# Line width under a fixed delay: comments on the reverse-scaling law

**The result.** A metal line of length $l$, width $w$ and height $h=Aw$ has the resistivity $\rho(w)=\rho_0(1+b/w)$, where $b$ is a fixed length. Its aspect ratio $A$, its capacitance per length $c$ and its delay $T$ are held fixed. The width then obeys

$$w^3=K\,l^2\,(w+b),\qquad K=\frac{\rho_0\,c}{2AT}.$$

For $w\gg b$ this gives $w\propto l$; for $w\ll b$ it gives $w\propto l^{2/3}$. Longer lines need wider cross-sections, which is the sense of "reverse scaling".

## Comments on the premises

**On "delay".** The source switches the near end from 0 to $V$ at $t=0$ and has no resistance. The far end is open, and the line starts uncharged. With $v(x,t)$ the voltage at distance $x$ from the source, the delay is defined as

$$T=\int_0^\infty\left[1-\frac{v(l,t)}{V}\right]dt .$$

Integration by parts turns this into $\int_0^\infty t\,(\partial_t v/V)\,dt$ at $x=l$, the mean arrival time of the voltage rise, known as the Elmore delay. The factor 2 in $K$ belongs to this definition.

**On "fixed aspect ratio".** A fixed $h/w$ does not by itself fix $c$. Let every length of the cross-section grow by a factor $m$: the line, the gaps to its neighbours and the dielectric layers, with each permittivity unchanged. If $\phi(\mathbf r)$ solves $\nabla\cdot(\varepsilon\nabla\phi)=0$ in the old cross-section, then $\phi(\mathbf r/m)$ solves the corresponding equation in the new one, with the same conductor potentials. The field falls by $1/m$ and the perimeter of the line grows by $m$. The charge per length, which is the integral of $\varepsilon E_n$ around that perimeter, stays the same, and so does $c$. The neighbours are taken to be at constant potential. If the gaps do not scale with $w$, then $c$ becomes a function of $w$, and $K$ is no longer a constant.

**On the single length $b$.** Suppose the side walls add $b_1/w$ and the top and bottom faces add $b_2/h$ to the relative resistivity. With $h=Aw$ the sum is

$$\frac{b_1}{w}+\frac{b_2}{Aw}=\frac{b}{w},\qquad b=b_1+\frac{b_2}{A}.$$

One length therefore suffices at fixed $A$. A change of aspect ratio changes $b$ as well as $K$.

**On "without a barrier".** The whole cross-section $Aw^2$ conducts, so the resistance per length is

$$r(w)=\frac{\rho_0(1+b/w)}{Aw^2}=\frac{\rho_0\,(w+b)}{A\,w^3}.$$

A non-conducting liner of thickness $s$ on both side walls and the bottom would leave the area $(w-2s)(Aw-s)$. This brings in a second length besides $b$, and the cubic above requires $s=0$.

## First derivation: solve the line, then solve for the width

**Step 1, the line equation.** Let $i(x,t)$ be the current along the line. Ohm's law gives $\partial_x v=-r\,i$, and charge conservation gives $\partial_x i=-c\,\partial_t v$. Eliminating $i$ yields

$$\frac{\partial^2 v}{\partial x^2}=rc\,\frac{\partial v}{\partial t},\qquad v(0,t)=V,\quad \partial_xv(l,t)=0,\quad v(x,0)=0 .$$

**Step 2, the transform.** Define $\hat v(x,s)=\int_0^\infty v\,e^{-st}dt$. Since $v(x,0)=0$, the equation becomes $\hat v''=\kappa^2\hat v$ with $\kappa=\sqrt{s\,rc}$. The end conditions are $\hat v(0)=V/s$ and $\hat v'(l)=0$. The solution is

$$\hat v(x,s)=\frac{V}{s}\,\frac{\cosh\kappa(l-x)}{\cosh\kappa l},\qquad \hat v(l,s)=\frac{V}{s\cosh\kappa l}.$$

**Step 3, the delay.** The maximum principle for the diffusion equation keeps $v$ between 0 and $V$, so $1-v/V$ is not negative. Its time integral is then the limit of its transform for $s\to0$, by monotone convergence:

$$T=\lim_{s\to0}\frac1s\left[1-\frac1{\cosh\kappa l}\right].$$

The expansion $\cosh\kappa l=1+\tfrac12 s\,rc\,l^2+O(s^2)$ gives

$$T=\tfrac12\,rc\,l^2 .$$

**Step 4, the cubic.** Insert $r(w)$:

$$T=\frac{\rho_0c\,l^2\,(w+b)}{2A\,w^3}.$$

Multiplication by $w^3/T$ gives $w^3=Kl^2(w+b)$ with the stated $K$.

**Step 5, one width for each length.** Write the cubic as $f(w)=Kl^2$ with $f(w)=w^3/(w+b)$. For $w>0$,

$$f'(w)=\frac{w^2(2w+3b)}{(w+b)^2}>0 .$$

The function $f$ rises from 0 without bound, so each length has exactly one positive width, and this width grows with the length.

**Step 6, the two limits.** The cubic can be arranged in two ways:

$$\frac{w}{l}=\sqrt{K\left(1+\frac bw\right)},\qquad \frac{w^3}{l^2}=Kb\left(1+\frac wb\right).$$

As $w/b\to\infty$ the first form gives $w/l\to\sqrt K$. As $w/b\to0$ the second gives $w^3/l^2\to Kb$, hence $w\to(Kb)^{1/3}l^{2/3}$ in ratio. These are the two power laws.

## Second derivation: count charge, then let the line grow

**Step 1, the charge that passes a point.** When the line has settled at $V$, the part beyond $x$ holds the charge $cV(l-x)$. All of it has passed $x$, so

$$\int_0^\infty i(x,t)\,dt=cV(l-x).$$

**Step 2, the delay.** At every moment the voltage missing at the far end is the sum of the resistive drops, $V-v(l,t)=\int_0^l r\,i\,dx$. Integrate over time and exchange the order of integration:

$$VT=\int_0^l r\,cV(l-x)\,dx=\tfrac12\,rc\,l^2\,V .$$

The waveform $v(x,t)$ was not needed.

**Step 3, a small growth.** Lengthen the line by $dl$ and widen it by $dw$ so that $T$ stays fixed. Since $c$ is fixed, $d\ln r+2\,d\ln l=0$. From $r\propto(w+b)/w^3$,

$$-\,d\ln r=\left(3-\frac{w}{w+b}\right)d\ln w=\frac{2w+3b}{w+b}\,d\ln w .$$

The growth exponent of the width is therefore

$$p\equiv\frac{d\ln w}{d\ln l}=\frac{2(w+b)}{2w+3b}.$$

It tends to 1 for $w/b\to\infty$ and to $2/3$ for $w/b\to0$. Here the two exponents appear before the cubic does.

**Step 4, add up the growth.** Separate the variables and use partial fractions:

$$2\,\frac{dl}{l}=\frac{2w+3b}{w(w+b)}\,dw=\left(\frac3w-\frac1{w+b}\right)dw .$$

Integration gives $2\ln l=3\ln w-\ln(w+b)+\text{const}$, or

$$\frac{w^3}{w+b}=K'\,l^2$$

with a constant $K'$.

**Step 5, the constant.** Follow this curve to $w/b\to\infty$. There $w^2/l^2\to K'$, while $r\to\rho_0/(Aw^2)$ in ratio. The delay of Step 2 then requires $T=\rho_0c/(2AK')$. Hence $K'=\rho_0c/(2AT)=K$, and the cubic of the first derivation returns with the same constant.

## Comments on the consequences

**On another definition of delay.** Let $T_{1/2}$ be the time at which the far end reaches $V/2$. With the scaled time $\theta=t/(rcl^2)$, the inverse transform of $\hat v(l,s)$ has one pole at $s=0$ and others where $\cosh\kappa l=0$. Their residues give

$$\frac{v(l,t)}V=1-\sum_{n=0}^\infty\frac{2(-1)^n}{k_n}\,e^{-k_n^2\theta},\qquad k_n=\left(n+\tfrac12\right)\pi .$$

The right side equals $1/2$ at $\theta_{1/2}=$ 0.379. Thus $T_{1/2}=\theta_{1/2}\,rc\,l^2$, and a fixed $T_{1/2}$ gives the same cubic with $K=\theta_{1/2}\,\rho_0c/(AT_{1/2})$. The definition of delay changes the constant and leaves $b$ and both exponents as they were.

**On the range between the limits.** The exponent $p$ rises steadily with width, because

$$\frac{dp}{dw}=\frac{2b}{(2w+3b)^2}>0 .$$

It passes $5/6$, the midpoint of its two limits, at $w=3b/2$. Since $2/3<p<1$ at every finite positive width, two lines with $l_2>l_1$ and equal delay satisfy

$$\left(\frac{l_2}{l_1}\right)^{2/3}<\frac{w_2}{w_1}<\frac{l_2}{l_1}.$$

**On "wide lines".** Put $y=w/b$ and $q=Kl^2/b^2$, so that $q=y^3/(y+1)$. For large $y$,

$$\sqrt q=y\left(1+\frac1y\right)^{-1/2}=y-\frac12+O\!\left(\frac1y\right),$$

and therefore $w=\sqrt K\,l+b/2+O(b^2/w)$. The proportionality holds in ratio, but the width keeps an offset of $b/2$ however long the line is.

**On "much narrower than $b$".** For small $y$, $q^{1/3}=y(1+y)^{-1/3}=y-y^2/3+O(y^3)$. Inversion gives

$$w=b\left[q^{1/3}+\tfrac13q^{2/3}+O(q)\right].$$

The leading term is the $l^{2/3}$ law, and the next one raises the width.

**On the crossing of the two power laws.** The limiting laws $w=\sqrt K\,l$ and $w=(Kb)^{1/3}l^{2/3}$ meet at $l=b/\sqrt K$, where both give $w=b$. At that length $q=1$, so the cubic reads $y^3=y+1$ and the width is 1.32 times $b$. Both limiting laws lie below the true width at every length. Their ratios to it are $(1+b/w)^{-1/2}$ and $(1+w/b)^{-1/3}$, and each is less than 1.

The plot below shows the width from the cubic and the two limiting laws against length, with $K$ and $b$ held fixed and both axes scaled to the crossing point. The cubic runs close to the $l^{2/3}$ law for short lines and close to the linear law for long ones. Around the crossing it passes smoothly from one slope to the other and stays visibly above both laws.

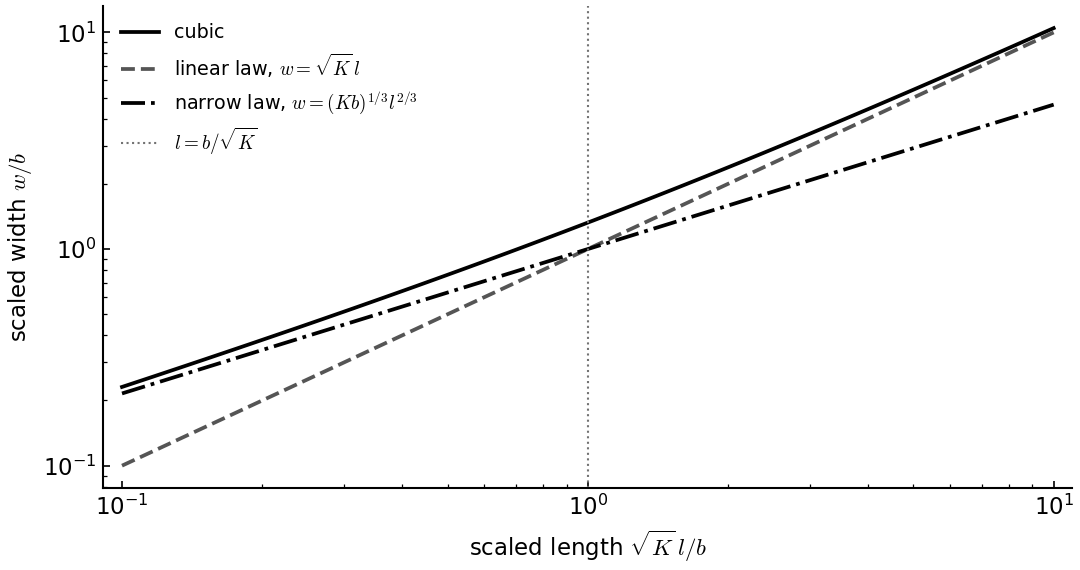

**On the explicit width.** Insert $y=2\sqrt{q/3}\;C$ into $y^3-qy=q$. The left side becomes $2(q/3)^{3/2}(4C^3-3C)$, so

$$4C^3-3C=\frac32\sqrt{\frac3q}.$$

For $q\le27/4$ the right side is at least 1. The identity $4\cosh^3u-3\cosh u=\cosh3u$ then gives

$$w=2b\sqrt{\frac q3}\;\cosh\!\left[\frac13\,\operatorname{arcosh}\!\left(\frac32\sqrt{\frac3q}\right)\right].$$

For $q\ge27/4$ replace $\cosh$ by $\cos$ and $\operatorname{arcosh}$ by $\arccos$, with the principal value. The two forms meet at $q=27/4$, where $w=3b$.

**On a tighter delay.** The width depends on $l$ and $T$ through $l^2/T$. At fixed length, then, $d\ln w/d\ln T=-p/2$. Halving the allowed delay has the same effect on the width as lengthening the line by $\sqrt2$.

**On an error in $b$.** At fixed $K$ and $l$, differentiation of the cubic gives

$$\frac{d\ln w}{d\ln b}=\frac{b}{2w+3b}<\frac13 .$$

A small relative error in $b$ therefore enters the width with less than a third of its size.

## Numbers for lines 8 to 15 nm wide

**The model.** Take a model metal line without a barrier, with aspect ratio 2 and a required delay of 10 ps. The assumed parameters are $\rho_0=$ 80 Ω nm, $b=$ 12 nm and $c=$ 200 pF/m. They give $K=$ 4.00 × 10⁻⁷. The lengths follow from $l=\sqrt{w^3/[K(w+b)]}$ and are results for this model.

| $w$ (nm) | $\rho$ (Ω nm) | $r$ (Ω/nm) | $l$ (µm) | $p$ |
|---|---|---|---|---|
| 8 | 200 | 1.56 | 8 | 0.769 |
| 10 | 176 | 0.880 | 10.7 | 0.786 |
| 12 | 160 | 0.556 | 13.4 | 0.800 |
| 15 | 144 | 0.320 | 17.7 | 0.818 |

**On reading the exponent.** All four widths lie below $3b/2$, so $p$ is closer to $2/3$ than to 1 throughout the table. From the first row to the last the length grows by a factor of 2.21 and the width by 1.88. Start from the first row and extrapolate to the last length: the linear law gives 17.7 nm and the $l^{2/3}$ law gives 13.6 nm. The required 15 nm lies between them, as the inequality for two lines demands.

**On choosing a width.** For a line of 12 µm, $q=$ 0.400. This is below $27/4$, so the hyperbolic form applies and gives $w=$ 11.0 nm. The limiting laws with the same $K$ and $b$ would give 7.59 nm (linear) and 8.84 nm ($l^{2/3}$). Both are too narrow, so a line drawn to either one would exceed the required delay.

**On a wiring hierarchy.** Let each level serve one length, with the pitch equal to a fixed multiple of $w$. The area taken by one line is then proportional to $lw$, and its growth exponent is $1+p$. This is 2 in the wide limit and $5/3$ in the narrow limit. The ratio $w/l=\sqrt{K(1+b/w)}$ falls as the line grows, so a short line needs more width per unit length than a long one of the same delay.

## What each route assumes

**Common to both.** The line is uniform, with $r$ and $c$ independent of position, voltage and time. Inductance and leakage are left out. The resistivity follows $\rho_0(1+b/w)$ over the widths considered, the whole cross-section conducts, and all cross-section lengths scale together. The source has no resistance and the far end carries no load.

**The first route.** It assumes the full time-dependent line equation with its end conditions and an uncharged start. In return it yields the waveform, and with it the constant for a delay defined by a voltage threshold. The width then follows by algebra at one length at a time, without reference to any neighbouring design.

**The second route.** It assumes that the line starts uncharged and settles at $V$, that the time integrals exist and that the order of integration may be exchanged. It yields the mean delay and no waveform. Its width law assumes that $w$ varies smoothly with $l$ along a family of lines with equal delay, and that the resistivity law may be continued to $w\gg b$ to fix the constant. A known pair $(l,w)$ of the family fixes $K'$ equally well and removes the need for that continuation.

**A source resistance and a load.** The charge count shows what the last common premise excludes. With source resistance $R_s$ and load capacitance $C_L$, the charge passing $x$ is $V[c(l-x)+C_L]$. The source resistance carries $V(cl+C_L)$. The sum of the drops gives

$$T=R_s(cl+C_L)+r\,l\,C_L+\tfrac12\,rc\,l^2 .$$

For $R_s=C_L=0$ the last term remains, and it leads to the cubic. With $C_L=0$ and $R_s>0$, the line itself may use the time $T-R_scl$. For a fixed $R_s$, this difference replaces $T$ in $K$, which then depends on length.